\section{Optimal number of linewidth sites per wafer}

\subsection{Model and result}

An atomic force microscope estimates the mean linewidth $\mu$ of a lot. Reading $j$ on wafer $i$ is
\begin{equation}
y_{ij}=\mu+w_i+e_{ij}.
\label{eq:model}
\end{equation}
The wafer deviation $w_i$ has mean zero and variance $V_w>0$. The site deviation $e_{ij}$ has mean zero and variance $V_s>0$; it contains both the local linewidth variation and the reading error. All $w_i$ and $e_{ij}$ are mutually uncorrelated.

Cost is instrument time. Each wafer costs $C_w>0$ for loading, each site costs $C_s>0$, and the times add. The total is $T$.

\textbf{Result.} With $n$ sites on each wafer and $T$ fixed, the variance $V$ of the estimated lot mean is least for
\begin{equation}
n^*=\sqrt{\frac{C_wV_s}{C_sV_w}},
\label{eq:nopt}
\end{equation}
and the least product of variance and cost is
\begin{equation}
(VT)_{\min}=\left(\sqrt{V_wC_w}+\sqrt{V_sC_s}\right)^2 .
\label{eq:min}
\end{equation}
Here the numbers of wafers and of sites per wafer are treated as positive real numbers. Whole numbers are treated in the worked example.

\subsection{Route A: eliminate the wafer count, then differentiate}

\textbf{Variance.} Take $m$ wafers with $n$ sites each. The mean of wafer $i$ is
\begin{equation}
\bar y_i=\mu+w_i+\frac1n\sum_{j=1}^{n}e_{ij},
\qquad
\operatorname{Var}\bar y_i=V_w+\frac{V_s}{n}.
\end{equation}
Different wafer means are uncorrelated. Their plain average therefore has variance
\begin{equation}
V=\frac1m\left(V_w+\frac{V_s}{n}\right).
\label{eq:varA}
\end{equation}

\textbf{Budget.} The total time is $T=m(C_w+nC_s)$, so $m=T/(C_w+nC_s)$. Insert this in (\ref{eq:varA}):
\begin{equation}
V=\frac{f(n)}{T},\qquad
f(n)=\left(V_w+\frac{V_s}{n}\right)(C_w+nC_s).
\label{eq:f}
\end{equation}
At fixed $T$, minimising $V$ means minimising $f$. The budget $T$ does not enter $f$, so it does not affect the best $n$.

\textbf{Minimum.} Expand:
\begin{equation}
f(n)=V_wC_w+V_sC_s+nV_wC_s+\frac{V_sC_w}{n}.
\end{equation}
Now extend $n$ to all positive real numbers and differentiate:
\begin{equation}
f'(n)=V_wC_s-\frac{V_sC_w}{n^2},
\qquad
f''(n)=\frac{2V_sC_w}{n^3}>0 .
\end{equation}
The derivative vanishes at $n^*$ of (\ref{eq:nopt}). Since $f$ is strictly convex, this is its unique global minimum.

\textbf{Value.} At $n^*$ the two $n$-dependent terms are equal:
\begin{equation}
n^*V_wC_s=\frac{V_sC_w}{n^*}=\sqrt{V_wV_sC_wC_s}.
\end{equation}
Hence
\begin{equation}
f(n^*)=V_wC_w+V_sC_s+2\sqrt{V_wC_wV_sC_s},
\end{equation}
which is the square in (\ref{eq:min}).

\subsection{Route B: a lower bound and its equality conditions}

\textbf{Estimator.} Let wafer $i$ carry $n_i\ge1$ sites, which may differ between wafers. Put $N=\sum_i n_i$. Estimate $\mu$ by a weighted sum,
\begin{equation}
\hat\mu=\sum_{i=1}^{m}\sum_{j=1}^{n_i}a_{ij}y_{ij},
\qquad
\sum_{i,j}a_{ij}=1 .
\end{equation}
The condition on the weights makes $\hat\mu$ unbiased for every $\mu$.

\textbf{Variance.} Let $A_i=\sum_j a_{ij}$ be the total weight of wafer $i$. The deviation $w_i$ enters with weight $A_i$, and $e_{ij}$ with weight $a_{ij}$. Therefore
\begin{equation}
V=V_w\sum_i A_i^2+V_s\sum_{i,j}a_{ij}^2 .
\label{eq:varB}
\end{equation}
Both sets of weights sum to one. The Cauchy--Schwarz inequality gives
\begin{equation}
1=\Big(\sum_iA_i\Big)^2\le m\sum_iA_i^2,
\qquad
1=\Big(\sum_{i,j}a_{ij}\Big)^2\le N\sum_{i,j}a_{ij}^2 .
\end{equation}
It follows that
\begin{equation}
V\ge\frac{V_w}{m}+\frac{V_s}{N}.
\label{eq:floor}
\end{equation}

\textbf{Cost.} The total time is $T=C_wm+C_sN$. Multiply it by the right side of (\ref{eq:floor}) and complete the square:
\begin{equation}
\begin{split}
\left(\frac{V_w}{m}+\frac{V_s}{N}\right)(C_wm+C_sN)
={}&\left(\sqrt{V_wC_w}+\sqrt{V_sC_s}\right)^2\\
&+\left(\sqrt{\frac{V_wC_sN}{m}}-\sqrt{\frac{V_sC_wm}{N}}\right)^2 .
\end{split}
\label{eq:square}
\end{equation}
The last square is not negative, so
\begin{equation}
VT\ge\left(\sqrt{V_wC_w}+\sqrt{V_sC_s}\right)^2 .
\label{eq:bound}
\end{equation}

\textbf{Equality.} Three conditions must hold together.
\begin{itemize}
\item All wafer weights are equal: $A_i=1/m$.
\item All site weights are equal: $a_{ij}=1/N$. Then $A_i=n_i/N$, and with the first condition $n_i=N/m$ on every wafer.
\item The last square in (\ref{eq:square}) vanishes: $N/m=\sqrt{C_wV_s/(C_sV_w)}$.
\end{itemize}
Together they require equal weights and $n_i=n^*$ on every wafer. With real-valued counts the bound is reached, which proves (\ref{eq:nopt}) and (\ref{eq:min}). With whole counts it can be reached only if $n^*$ is a whole number.

\subsection{Worked example}

Loading takes $C_w=$ 300 s per wafer, and measuring takes $C_s=$ 120 s per site. The model lot has assumed standard deviations $\sqrt{V_w}=$ 0.4 nm between wafers and $\sqrt{V_s}=$ 0.8 nm between sites. Equation (\ref{eq:nopt}) gives $n^*=$ 3.16.

\textbf{Whole sites.} From (\ref{eq:f}),
\begin{equation}
f(n+1)-f(n)=V_wC_s-\frac{V_sC_w}{n(n+1)} .
\end{equation}
This difference is non-negative exactly when $n(n+1)\ge n^{*2}$. A whole number $n$ is therefore optimal when
\begin{equation}
n(n-1)\le n^{*2}\le n(n+1).
\end{equation}
Here $n^{*2}=$ 10.0 lies between 6 and 12, so $n=3$.

The number of sites per wafer, $n$, is varied as a real number in the plot of $f(n)/f(n^*)$ and its two $n$-dependent terms, with $C_w=$ 300 s, $C_s=$ 120 s, $\sqrt{V_w}=$ 0.4 nm and $\sqrt{V_s}=$ 0.8 nm held fixed. The rising and falling terms cross at $n^*$, where the total is least. The total is flat around this minimum and climbs more steeply towards small $n$ than towards large $n$.

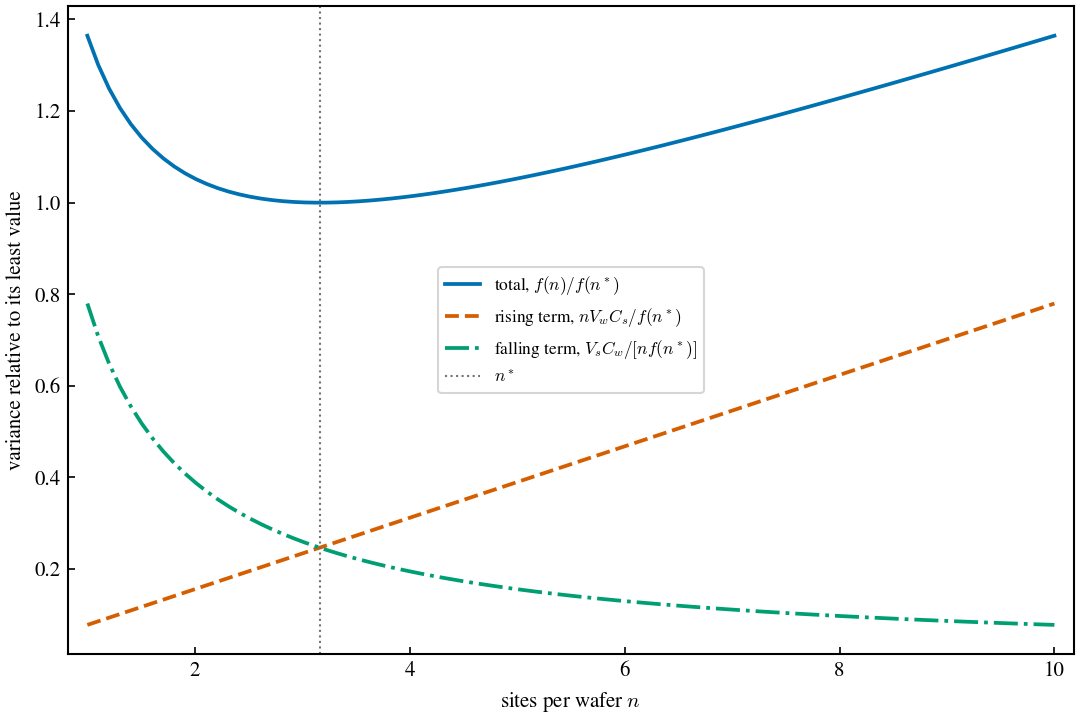

\textbf{Price of another choice.} Subtracting (\ref{eq:min}) from $f(n)$ gives
\begin{equation}
f(n)-f(n^*)=\frac{V_wC_s\,(n-n^*)^2}{n}.
\end{equation}
At equal total time, the variance relative to its least value is $f(n)/f(n^*)$, with the wafer count kept real:

\begin{center}
\begin{tabular}{cc}
$n$ & $f(n)/f(n^*)$\\
\hline
1 & 1.3646\\
2 & 1.0527\\
3 & 1.0007\\
4 & 1.0137\\
5 & 1.0527
\end{tabular}
\end{center}

\textbf{Whole wafers.} Let the budget be $T=$ 6600 s. Three sites per wafer then allow $m=$ 10 wafers and use the budget completely. The variance is $V=$ 0.0373 nm$^2$, a standard error of 0.193 nm.

No other plan with equal whole site counts and plain averaging does better within this budget. Such a plan uses a time $T'\le T$, and its variance is $f(n)/T'\ge f(n)/T\ge f(3)/T$.

\subsection{What each route assumes}

\textbf{Both routes.}
\begin{itemize}
\item Deviations are uncorrelated, with one $V_w$ for all wafers and one $V_s$ for all sites. No normal distribution is used.
\item Times add, with the same $C_w$ for every wafer and the same $C_s$ for every site.
\item No site pattern is shared between wafers. A random term $s_j$ common to site $j$ of every wafer would give $\operatorname{Cov}(e_{1j},e_{2j})=\operatorname{Var}s_j$, against the premise.
\item The target is $\mu$, not the average over the finite set of wafers in the lot.
\end{itemize}

\textbf{Route A alone.} Every wafer has the same number of sites, and all readings have equal weight. The counts $m$ and $n$ are real, so that $m$ can be eliminated and $f$ differentiated. The route finds the best plan within this family.

\textbf{Route B alone.} The estimator is linear and its weights sum to one. Site counts may be unequal and whole, and no derivative is taken. Equal counts and equal weights emerge as equality conditions. Real counts are needed only to reach the bound when $n^*$ is not whole.

\textbf{Changing the target.} Suppose the lot has $M$ wafers and the target is $\mu+\frac1M\sum_{i=1}^{M}w_i$. Measure $m\le M$ distinct wafers, with weights that sum to one. The covariance between $\hat\mu$ and the target is $V_w/M$, as is the variance of the target. The error variance is thus
\begin{equation}
V-\frac{2V_w}{M}+\frac{V_w}{M}=V-\frac{V_w}{M}.
\end{equation}
The subtracted term does not depend on the plan. At fixed $T$ the best $n$ is still $n^*$, provided that $T/(C_w+n^*C_s)\le M$. The product (\ref{eq:min}) then refers to $V$, not to the reduced error variance.